\section*{How does the Wagner number damp the current modulation on a wavy cathode?}

\textbf{Question.} I am modelling copper plating from a low-acid bath onto a wafer that is not flat. In one cross-section the surface is $y=a\sin qx$, with amplitude $a=$ 0.2\,mm and period $\lambda=2\pi/q=$ 100\,mm, and the wafer is 300\,mm wide. The bath is at 298\,K, the mean current density is 100\,A/m$^2$, and a flat anode faces the wafer at a distance of 50\,mm. The crests are closer to the anode, so they should receive more current, but the electrode reaction should even this out. I have met the formula
\[
\frac{\delta i}{\bar\imath}=\frac{qa\sin qx}{1+\mathrm{Wa}},\qquad \mathrm{Wa}=q\kappa\,\frac{d\eta}{di}.
\]
Where does it come from, what is $d\eta/di$, and how uneven will a film of mean thickness 1000\,nm be?

\bigskip
\textbf{Answer.} The formula follows from a first-order expansion in $a$ of the potential problem in the electrolyte. The crest reaches into a region of higher potential. Part of that extra potential drives the reaction harder, and the rest is taken up by a distortion of the field. The Wagner number $\mathrm{Wa}$ is the ratio of the two parts.

\subsection*{Premises and sign conventions}

The electrolyte occupies $y>h(x)$, with $h(x)=a\sin qx$ and $a,q>0$. The metal lies below it.

\begin{enumerate}
\item The electrolyte is electroneutral, has uniform composition and has constant conductivity $\kappa$. There is then no diffusion current, and the current density vector is $\mathbf J=-\kappa\nabla\phi$, where $\phi$ is the electrolyte potential.
\item The current is steady, so $\nabla\cdot\mathbf J=0$.
\item The metal has one potential $V_m$ everywhere.
\item The local reaction rate depends on the local overpotential through one smooth increasing function, $i=f(\eta)$.
\item The slope of the profile is small, $qa\ll1$, and terms of order $a^2$ are dropped.
\item The anode is far away, and the mean current density $\bar\imath$ is held fixed. This premise is replaced by a finite distance further down.
\end{enumerate}

The first two premises give Laplace's equation,
\begin{equation}
\nabla^2\phi=0 .
\label{laplace}
\end{equation}
I count the cathodic current density $i$ as positive when current enters the metal. With $\mathbf n$ the unit normal pointing from the metal into the electrolyte,
\begin{equation}
i=-\mathbf J\cdot\mathbf n=\kappa\,\mathbf n\cdot\nabla\phi\big|_{y=h}.
\label{flux}
\end{equation}
The cathodic overpotential is also counted as positive,
\begin{equation}
\eta=\phi\big|_{y=h}-V_m+E_{\rm eq},
\label{eta}
\end{equation}
where $E_{\rm eq}$ is the value of $V_m-\phi|_{y=h}$ at zero current. It is taken as the same constant along the whole surface.

\subsection*{Step 1: the flat cathode}

For $a=0$ nothing depends on $x$, and \eqref{laplace} leaves a linear function of $y$. Its slope follows from \eqref{flux}:
\begin{equation}
\phi^{(0)}=\phi_s+\frac{\bar\imath}{\kappa}\,y,\qquad \bar\imath=f(\bar\eta),\qquad \bar\eta=\phi_s-V_m+E_{\rm eq}.
\label{flat}
\end{equation}
The potential rises away from the cathode, since current flows towards it.

\subsection*{Step 2: the form of the perturbation}

Write $\phi=\phi^{(0)}+\phi^{(1)}$, with $\phi^{(1)}$ of first order in $a$. It satisfies Laplace's equation, and its gradient vanishes as $y\to\infty$ because the mean current density is fixed. The profile contains the single harmonic $\sin qx$, so try
\begin{equation}
\phi^{(1)}=aB\,\sin(qx)\,e^{-qy}.
\label{mode}
\end{equation}
The second derivatives are $-q^2\phi^{(1)}$ in $x$ and $+q^2\phi^{(1)}$ in $y$, and they cancel. The constant $B$ has the unit of an electric field and is fixed by the surface condition.

\subsection*{Step 3: overpotential and current at the displaced surface}

Insert $y=a\sin qx$ into the potential. In $\phi^{(1)}$, which already carries a factor $a$, the exponential can be replaced by 1 to this order. Therefore
\begin{equation}
\delta\eta=\eta-\bar\eta=\left(\frac{\bar\imath}{\kappa}+B\right)a\sin qx .
\label{deta}
\end{equation}
The first term is the potential that the crest gains by reaching a height $a$ into the undisturbed field. The second is the response of the field.

For the current, the normal is
\begin{equation}
\mathbf n=\frac{(-h',\,1)}{\sqrt{1+h'^2}},\qquad h'=qa\cos qx .
\label{normal}
\end{equation}
The square root differs from 1 by a term of order $a^2$. The product $h'\,\partial_x\phi$ is also of order $a^2$, because $\phi^{(0)}$ does not depend on $x$. What remains of \eqref{flux} is $\kappa\,\partial_y\phi$, and the flat part of this derivative has the same value at every height. Hence
\begin{equation}
\delta i=i-\bar\imath=-\kappa qB\,a\sin qx .
\label{di}
\end{equation}

\subsection*{Step 4: the reaction closes the problem}

Expanding $i=f(\eta)$ about the flat state gives $\delta i=f'(\bar\eta)\,\delta\eta$. Define the polarisation resistance for unit area,
\begin{equation}
\rho=\frac{d\eta}{di}\bigg|_{\bar\imath}=\frac1{f'(\bar\eta)}>0 ,
\label{rho}
\end{equation}
so that $\delta\eta=\rho\,\delta i$. With \eqref{deta} and \eqref{di} this reads
\begin{equation}
\frac{\bar\imath}{\kappa}+B=-q\kappa\rho\,B .
\label{closure}
\end{equation}
Setting $\mathrm{Wa}=q\kappa\rho$ and solving for $B$,
\begin{equation}
B=-\frac{\bar\imath}{\kappa}\,\frac1{1+\mathrm{Wa}} .
\label{B}
\end{equation}
Put this into \eqref{di}:
\begin{equation}
\boxed{\;\frac{\delta i}{\bar\imath}=\frac{qa\,\sin qx}{1+\mathrm{Wa}},\qquad
\mathrm{Wa}=q\kappa\,\frac{d\eta}{di}\bigg|_{\bar\imath}\;}
\label{result}
\end{equation}
The sign is positive at a crest, where $\sin qx=1$, so crests receive more current than troughs.

\subsection*{Step 5: no other solution}

Suppose two periodic first-order solutions exist for the same profile and mean current. Their difference $D$ is harmonic, its gradient vanishes as $y\to\infty$, and the profile terms cancel in the surface condition. This leaves $\kappa\,\partial_yD=D/\rho$ at $y=0$. Multiply $\nabla^2D=0$ by $D$ and integrate by parts over one period. The contributions of the two sides cancel by periodicity. The one at infinity vanishes because $D$ stays bounded there. The result is
\begin{equation}
\int_0^\lambda\!\!dx\int_0^\infty\!\!dy\;|\nabla D|^2=-\int_0^\lambda D\,\partial_yD\,\Big|_{y=0}dx=-\frac1{\kappa\rho}\int_0^\lambda D^2\Big|_{y=0}dx .
\label{unique}
\end{equation}
The left side cannot be negative and the right side cannot be positive, so both are zero. Then $D$ is constant and vanishes at $y=0$, which means $D=0$. The trial form \eqref{mode} has therefore missed nothing.

\subsection*{What $d\eta/di$ is}

Take Butler--Volmer kinetics with exchange current density $i_0$ and cathodic and anodic transfer coefficients $\alpha_c$ and $\alpha_a$. In the present sign convention,
\begin{equation}
i=i_0\left[e^{\alpha_cF\eta/RT}-e^{-\alpha_aF\eta/RT}\right],
\label{bv}
\end{equation}
where $R$ is the gas constant and $F$ the Faraday constant.

\emph{Tafel regime.} If $(\alpha_a+\alpha_c)F\eta/RT\gg1$, the second exponential can be dropped against the first. Then $\eta=(RT/\alpha_cF)\ln(i/i_0)$, and
\begin{equation}
\frac{d\eta}{di}=\frac{RT}{\alpha_cF\,\bar\imath},\qquad \mathrm{Wa}=\frac{q\kappa RT}{\alpha_cF\,\bar\imath}.
\label{tafel}
\end{equation}
The exchange current density has dropped out, and a larger mean current lowers $\mathrm{Wa}$.

\emph{Linear regime.} If $\alpha_cF\eta/RT$ and $\alpha_aF\eta/RT$ are both small, expanding the exponentials gives $i=i_0(\alpha_a+\alpha_c)F\eta/RT$, and
\begin{equation}
\frac{d\eta}{di}=\frac{RT}{(\alpha_a+\alpha_c)F\,i_0},\qquad \mathrm{Wa}=\frac{q\kappa RT}{(\alpha_a+\alpha_c)F\,i_0}.
\label{linear}
\end{equation}
Here the mean current has dropped out.

The expansion of $f$ in Step 4 can be checked in the Tafel regime. From $\delta\eta=\rho\,\delta i$ and \eqref{tafel},
\begin{equation}
\frac{\alpha_cF\,\delta\eta}{RT}=\frac{\delta i}{\bar\imath},
\label{small}
\end{equation}
and by \eqref{result} the magnitude of this is at most $qa$. The condition $qa\ll1$ thus covers the exponential as well as the geometry.

\subsection*{Reading the result}

The product $\ell=\kappa\,d\eta/di$ is a length, and $\mathrm{Wa}=q\ell$. The amplitude of the relative modulation is
\begin{equation}
m=\frac{qa}{1+q\ell}.
\label{m}
\end{equation}

\begin{itemize}
\item For $q\ell\ll1$ it tends to $qa$. The reaction resistance has no influence, and this is the primary current distribution.
\item For $q\ell\gg1$, still with $qa\ll1$, it tends to $a/\ell$. The period has dropped out.
\item At fixed $a$, $dm/dq=a/(1+q\ell)^2>0$, so a shorter period gives a larger modulation, bounded by $a/\ell$.
\end{itemize}

The potential $\bar\imath a/\kappa$ gained by a crest is divided in the ratio $\mathrm{Wa}:1$. By \eqref{deta} and \eqref{B}, the fraction $\mathrm{Wa}/(1+\mathrm{Wa})$ appears as extra overpotential, and the fraction $1/(1+\mathrm{Wa})$ is offset by the distorted field.

\subsection*{An anode at finite distance}

A finite distance $H$ to the anode can be included. Replace premise 6 by a plane $y=H$ on which the electrolyte potential is held uniform, at the value it has for the flat cathode. The perturbation must then vanish at $y=H$, and \eqref{mode} becomes
\begin{equation}
\phi^{(1)}=aB\,\sin(qx)\,\frac{\sinh q(H-y)}{\sinh qH}.
\label{gapmode}
\end{equation}
At $y=0$ its value is $aB\sin qx$ as before, while its $y$-derivative is $-qaB\coth(qH)\sin qx$. Equation \eqref{deta} stands, \eqref{di} gains the factor $\coth qH$, and the closure gives
\begin{equation}
B=-\frac{\bar\imath}{\kappa}\,\frac{1}{1+\mathrm{Wa}\coth qH},\qquad
\frac{\delta i}{\bar\imath}=\frac{qa\,\sin qx}{\tanh qH+\mathrm{Wa}} .
\label{gapresult}
\end{equation}
For $qH\gg1$ the hyperbolic tangent tends to 1 and \eqref{result} returns. The integral argument of Step 5 applies here too, with $D=0$ at $y=H$.

\subsection*{Your wafer}

I treat the cross-section as a two-dimensional model. The width holds three periods. Let insulating side walls stand at crests. There $\partial_x\phi^{(1)}\propto\cos qx=0$, so no current crosses the walls and the periodic solution applies up to the edges.

For the model bath I assume a conductivity $\kappa=$ 5\,S/m, transfer coefficients $\alpha_c=$ 0.5 and $\alpha_a=$ 1.5, and an exchange current density $i_0=$ 10\,A/m$^2$. The numbers below are results of this model.

\emph{Geometry.} The wavenumber is $q=$ 62.8\,m$^{-1}$, and $qa=$ 0.0126, which meets the small-slope premise.

\emph{Kinetics.} Solving \eqref{bv} for the mean current gives $\bar\eta=$ 118\,mV. The Tafel expression \eqref{tafel} gives
\[
\frac{d\eta}{di}=\frac{RT}{\alpha_cF\,\bar\imath},\quad\text{that is, 5.14 \times 10^{-4}\,$\Omega\,$m$^2$.}
\]
The derivative of the full law \eqref{bv} at $\bar\eta$ gives a value smaller by a fraction 4.0 × 10⁻⁴, so the Tafel form serves here.

\emph{Wagner number.} The length $\ell$ is 2.57\,mm, and $\mathrm{Wa}=q\ell=$ 0.161. The period at which $\mathrm{Wa}=1$ is $2\pi\ell=$ 16.1\,mm. Your period is longer, so the field distortion takes the larger share of the potential gained by a crest.

How strongly does the current modulation depend on the period of the waves? The plot shows the amplitude $m$ of the relative modulation, divided by $a$, in the small-slope limit, with $\ell=$ 2.57\,mm held fixed and the anode either far away or at $H=$ 50\,mm. Towards short periods the reaction resistance keeps both results below $1/\ell$, while towards long periods the distant-anode result approaches $q$ and the one for finite $H$ levels off above it.

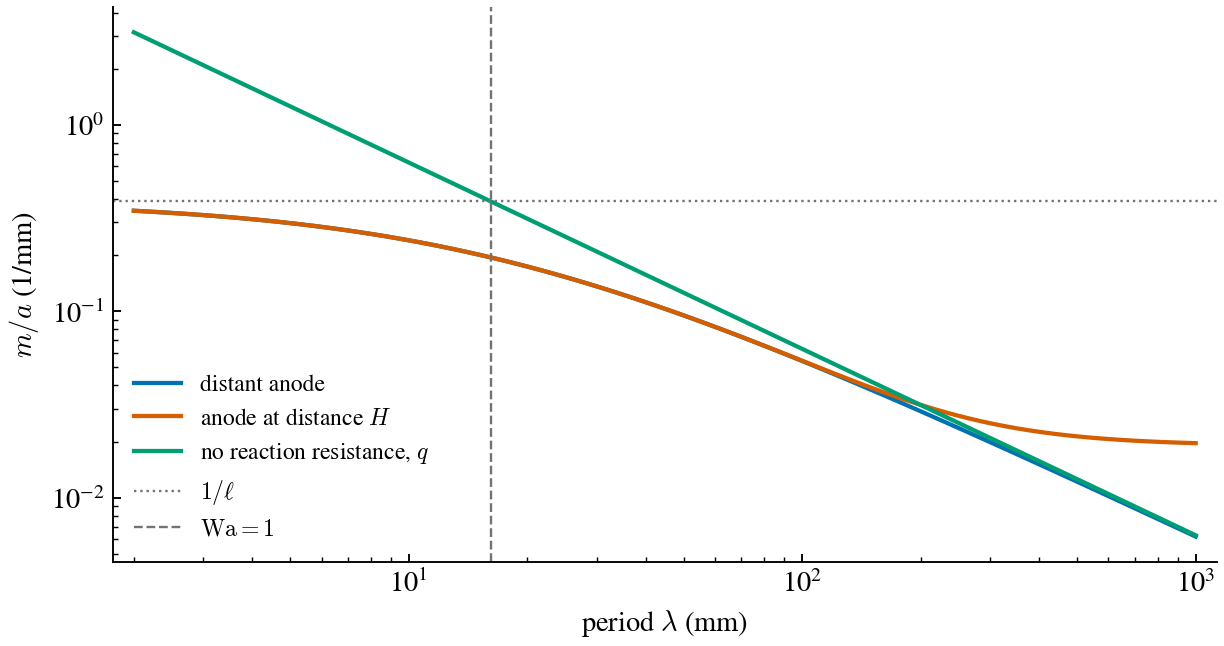

\emph{Current modulation.} Equation \eqref{result} gives an amplitude of 1.08\,\% of the mean current density. Without reaction resistance it would be $qa$, or 1.26\,\%. With the anode at its stated distance, \eqref{gapresult} gives 1.09\,\%.

\emph{Potentials.} A crest gains $\bar\imath a/\kappa=$ 4\,mV from its height, of which 0.556\,mV appears as extra overpotential in the distant-anode result.

\emph{Film thickness.} Assume that the same fraction of the current deposits copper everywhere and that the film has uniform density. The local thickness is then proportional to the local current density, with the profile held fixed during deposition. For your mean thickness, \eqref{gapresult} makes the film 21.7\,nm thicker at a crest than at a trough. The wave amplitude grows by half of this, a fraction 5.4 × 10⁻⁵ of $a$, which supports holding the profile fixed.